# How do pressure and time set the coverage in an NH₃ dose on Si(111)-7×7?

## Question

I want to model an NH₃ dose on a Si(111)-7×7 surface. The gas has pressure $p$ and temperature $T$, the valve is open for a time $t$, and the surface is clean at the start. I have two formulas,

$$J=\frac{p}{\sqrt{2\pi m k T}},\qquad \theta = 1-\exp\!\left(-\frac{s_0 J t}{N}\right),$$

where $J$ is the number of molecules striking unit area per unit time and $\theta$ is the coverage. Where does the $2\pi$ come from? What must be assumed about the surface to get the exponential? And what coverage do the formulas give for a definite dose?

## Answer

The first formula counts molecules that cross a plane in a Maxwellian gas. The second follows from a balance of empty sites. The two parts rest on separate premises, so I derive them separately and then join them.

### Premises and symbols

**The gas.**

1. The gas is ideal and classical, of one species, with molecular mass $m$ and number density $n$. It is at rest relative to the surface.
2. The molecules that approach the surface have the Maxwell velocity distribution at temperature $T$. Here $n$, $p$ and $T$ describe the reservoir gas from which they come, so adsorption does not alter the incoming stream.

**The surface.**

3. The surface is flat and has $N$ equivalent sites per unit area. Each site is either empty or occupied by one molecule, and $\theta$ is the occupied fraction.
4. An incoming molecule is equally likely to strike the cell of any site, whether that site is empty or occupied.
5. A molecule that strikes an empty site sticks with probability $s_0$, where $0<s_0\le 1$. A molecule that strikes an occupied site returns to the gas without trying another site.
6. Adsorbed molecules do not desorb during the dose.

If the chance of sticking on an empty site depends on the velocity of arrival, $s_0$ denotes its average over the incident molecules. The gas and surface temperatures are held fixed, and $s_0$ is taken as constant during the dose.

The constant $k$ is Boltzmann's. The surface contains many sites, so $\theta$ is treated as a continuous variable equal to its expected value.

### Step 1: the distribution of the normal velocity

Let $z$ point from the surface into the gas. The Maxwell distribution, normalised to one molecule, is

$$f(\mathbf v)=\left(\frac{m}{2\pi kT}\right)^{3/2}\exp\!\left[-\frac{m(v_x^2+v_y^2+v_z^2)}{2kT}\right].$$

The components parallel to the surface do not change the distance to it, so they can be integrated out. Each of the two integrals is a Gaussian:

$$\int_{-\infty}^{\infty} e^{-mv_x^2/2kT}\,dv_x=\sqrt{\frac{2\pi kT}{m}} .$$

Two such factors cancel two of the three factors $\sqrt{m/2\pi kT}$ in the normalisation. What remains is

$$g(v_z)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_z^2/2kT}.$$

This is where the $2\pi$ enters: it belongs to the normalisation of one Gaussian velocity component.

### Step 2: counting the arrivals

Molecules approach the surface if $v_z<0$. Write $u=-v_z>0$ for their normal speed. Since $g$ is even, the density of molecules with normal approach speed between $u$ and $u+du$ is $n\,g(u)\,du$.

Consider a patch of area $A$ and a short time $dt$. For a given velocity, the molecules that reach the patch within $dt$ fill an oblique cylinder with base $A$ and perpendicular height $u\,dt$. Its volume is $A\,u\,dt$, whatever the parallel velocity. The patch therefore receives

$$A\,u\,dt\; n\,g(u)\,du$$

molecules from this speed interval. The chance that one of them is deflected by a collision within $dt$ is itself proportional to $dt$, so collisions change the count at order $dt^2$ and drop out of the rate as $dt\to0$.

Divide by $A\,dt$ and add up all approach speeds:

$$J=n\int_0^\infty u\,g(u)\,du
= n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty u\,e^{-mu^2/2kT}\,du .$$

Substitute $w=mu^2/2kT$, so that $u\,du=(kT/m)\,dw$. The integral becomes

$$\int_0^\infty u\,e^{-mu^2/2kT}\,du=\frac{kT}{m}\int_0^\infty e^{-w}\,dw=\frac{kT}{m},$$

and hence

$$J=n\sqrt{\frac{m}{2\pi kT}}\,\frac{kT}{m}=n\sqrt{\frac{kT}{2\pi m}} .$$

### Step 3: from density to pressure

The pressure is the flux of normal momentum through a plane in the reservoir gas. Molecules with normal velocity $v_z$ carry momentum $mv_z$ through the plane at a rate proportional to $v_z$. Both signs of $v_z$ therefore contribute positively:

$$p=n\,m\int_{-\infty}^{\infty}v_z^2\,g(v_z)\,dv_z=n\,m\,\frac{kT}{m}=nkT .$$

Inserting $n=p/kT$ into the result of Step 2 gives

$$J=\frac{p}{kT}\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}} .$$

This is the Hertz–Knudsen impingement flux. It counts molecules that strike the surface, whether or not they stick.

The temperature dependence depends on what is held fixed. At fixed pressure $J\propto T^{-1/2}$, because a hotter gas at the same pressure is more dilute. At fixed density $J\propto T^{1/2}$, because the molecules are faster.

### Step 4: a second route to the same flux

The factor can be checked by sorting molecules by speed $v$ and angle $\chi$ from the surface normal. The velocity directions are isotropic, and a molecule approaches with normal speed $v\cos\chi$. Averaging over all directions, with receding molecules contributing nothing, gives

$$\frac{1}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\chi\,\sin\chi\,d\chi=\frac{1}{4\pi}\cdot2\pi\cdot\frac12=\frac14 .$$

So $J=n\bar v/4$, where $\bar v$ is the mean speed. For the Maxwell distribution,

$$\bar v=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}\int_0^\infty v^3e^{-mv^2/2kT}\,dv=\sqrt{\frac{8kT}{\pi m}} .$$

The integral here equals $2(kT/m)^2$. One quarter of $\bar v$ is $\sqrt{kT/2\pi m}$, in agreement with Step 2.

### Step 5: the sticking probability

By premise 4, an incoming molecule meets an empty site with probability $1-\theta$ and an occupied site with probability $\theta$. By premise 5, it sticks with probability $s_0$ in the first case and zero in the second. The overall sticking probability is therefore

$$s(\theta)=s_0(1-\theta)+0\cdot\theta=s_0(1-\theta).$$

This is site-blocked sticking: the linear factor is the chance of finding an empty site in a single attempt.

### Step 6: the balance of adsorbed molecules

The number of adsorbed molecules per unit area is $N\theta$. During $dt$, $J\,dt$ molecules strike unit area and a fraction $s(\theta)$ of them stick. Nothing leaves, by premise 6. Therefore

$$N\frac{d\theta}{dt}=s_0J\,(1-\theta).$$

The pressure may vary during the dose, so let $J$ depend on time for the moment. Define the number of molecules that have struck unit area since the valve opened,

$$\Phi(t)=\int_0^tJ(t')\,dt' .$$

Multiply the empty fraction $1-\theta$ by $e^{s_0\Phi/N}$ and differentiate:

$$\frac{d}{dt}\left[(1-\theta)\,e^{s_0\Phi/N}\right]
=e^{s_0\Phi/N}\left[-\frac{d\theta}{dt}+\frac{s_0J}{N}(1-\theta)\right]=0 .$$

The bracket on the right vanishes by the balance equation. The product on the left is therefore constant and equal to its initial value $1-\theta_0$, where $\theta_0$ is the coverage at $t=0$. This gives

$$\theta(t)=1-(1-\theta_0)\,e^{-s_0\Phi(t)/N}.$$

No division by $1-\theta$ was needed, so the solution also covers a surface that is full from the start. For a clean surface, $\theta_0=0$, and a constant pressure, $\Phi=Jt$, it becomes

$$\boxed{\;\theta=1-\exp\!\left(-\frac{s_0Jt}{N}\right),\qquad J=\frac{p}{\sqrt{2\pi mkT}}\;}$$

### Step 7: the same exponential from one site

The result can also be reached by following a single site. Each site owns a cell of area $1/N$, which is struck on average $\lambda=Jt/N$ times during the dose. Take the strikes as independent events with a constant rate. The number of strikes $j$ then has a Poisson distribution with mean $\lambda$.

The site is still empty after $j$ strikes if every one of them failed to stick, which has probability $(1-s_0)^j$. Averaging over $j$ gives

$$P_{\text{empty}}=\sum_{j=0}^{\infty}e^{-\lambda}\frac{\lambda^j}{j!}(1-s_0)^j
=e^{-\lambda}e^{\lambda(1-s_0)}=e^{-s_0\lambda}.$$

The expected occupied fraction is $1-P_{\text{empty}}=1-e^{-s_0Jt/N}$, as before.

This view explains a common puzzle. When as many molecules have arrived as there are sites, $\lambda=1$ and the coverage is $1-e^{-s_0}$. Even with $s_0=1$ it is $1-1/e$, because some cells have been struck more than once and others not at all.

### Step 8: why exposure is the useful variable

Let the exposure be $E=\int_0^t p\,dt'$. At constant gas temperature, $\Phi=E/\sqrt{2\pi mkT}$, so for a clean start

$$\theta=1-e^{-E/E_0},\qquad E_0=\frac{N\sqrt{2\pi mkT}}{s_0}.$$

Three consequences follow.

- **Pressure and time trade off.** Doubling $p$ and halving $t$ leaves $E$, and hence $\theta$, unchanged.
- **Doses combine through the empty fraction.** After exposures $E_1$ and $E_2$, the empty fraction is $e^{-E_1/E_0}e^{-E_2/E_0}$. The second dose acts on the sites that the first left empty.
- **The initial straight line overestimates the coverage.** Since $e^{-y}\le1$ for $y\ge0$, integration from $0$ to $x$ gives $1-e^{-x}\le x$. Thus $\theta\le E/E_0$.

Inverting the law gives the time to reach a chosen coverage from a clean start at constant pressure:

$$t_\theta=\frac{N}{s_0J}\ln\frac{1}{1-\theta}.$$

The logarithm diverges as $\theta\to1$, so under these premises no finite dose fills the last fraction of sites.

A common unit of exposure is the langmuir, $1\ \mathrm{L}=1\ \mathrm{\mu Torr\,s}$. It measures pressure times time, so converting it to a number of arrivals requires $m$ and $T$.

### Two places where factors go wrong

**Mass.** With $k$ in the formula, $m$ is the mass of one molecule. With the molar mass $M=N_Am$ and the gas constant $R=N_Ak$, the same flux reads

$$J=\frac{pN_A}{\sqrt{2\pi MRT}} .$$

**Sites per molecule.** Premise 3 lets each adsorbed molecule occupy one site. Suppose instead that each one blocks $q$ sites, for example because its fragments occupy separate sites, while the sticking probability is still $s_0(1-\theta)$. The balance then becomes $N\,d\theta/dt=q\,s_0J(1-\theta)$, and the exponent is multiplied by $q$. The formula in the question is the case $q=1$.

### Numerical illustration: an NH₃ dose

I represent the Si(111)-7×7 surface by a model with one class of equivalent sites and $q=1$. The site density and the initial sticking probability are assumed parameters, so the coverages below are those of the model.

| Quantity | Value | Status |
|---|---|---|
| molecular mass $m$ of NH₃ | 17.031 amu | given |
| gas temperature $T$ | 300 K | given |
| pressure $p$ | 10⁻⁶ Pa | given |
| dose time $t$ | 200 s | given |
| site density $N$ | 3 × 10¹⁴ cm⁻² | assumed |
| initial sticking probability $s_0$ | 0.5 | assumed |

**Flux.** The Hertz–Knudsen formula gives

$J=$ 3.69 × 10¹² cm⁻² s⁻¹.

**Exposure.** The product $pt$ is 2.00 × 10⁻⁴ Pa s, or 1.50 L. During the dose each site cell is struck on average $Jt/N=$ 2.46 times.

**Coverage.** The exponent is $s_0Jt/N=$ 1.23, so

$\theta=1-e^{-s_0Jt/N}=$ 0.707.

The initial straight line would have given a coverage equal to the exponent, which exceeds 1 and is impossible. Site blocking removes that contradiction.

**Molecule count.** In total 7.37 × 10¹⁴ molecules strike each square centimetre, and $N\theta=$ 2.12 × 10¹⁴ of them remain. The sticking probability averaged over the dose is the ratio of these numbers, 0.288. It lies below $s_0$ because later arrivals find fewer empty sites.

**Time to a target.** To reach a coverage of 0.9 at the same pressure, the model surface needs

$t_\theta=$ 375 s

from a clean start, which corresponds to an exposure of 2.81 L.

The dose time $t$ is varied in the plot of the model coverage $\theta$, drawn for the given pressure, half of it and twice it, with $T=$ 300 K, $N=$ 3 × 10¹⁴ cm⁻² and $s_0=$ 0.5 held fixed. Each curve rises steeply at first and flattens as the empty sites run out. Halving the pressure doubles the time at which the curve crosses the target coverage of 0.9.

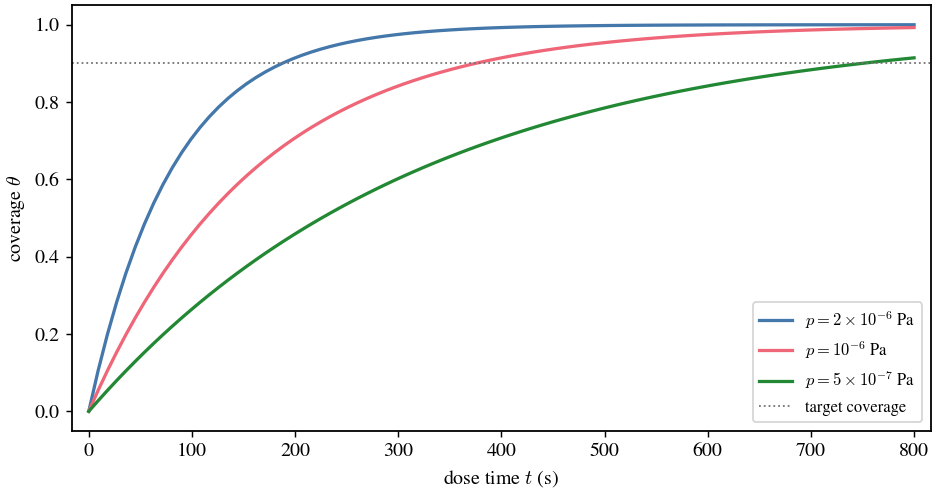

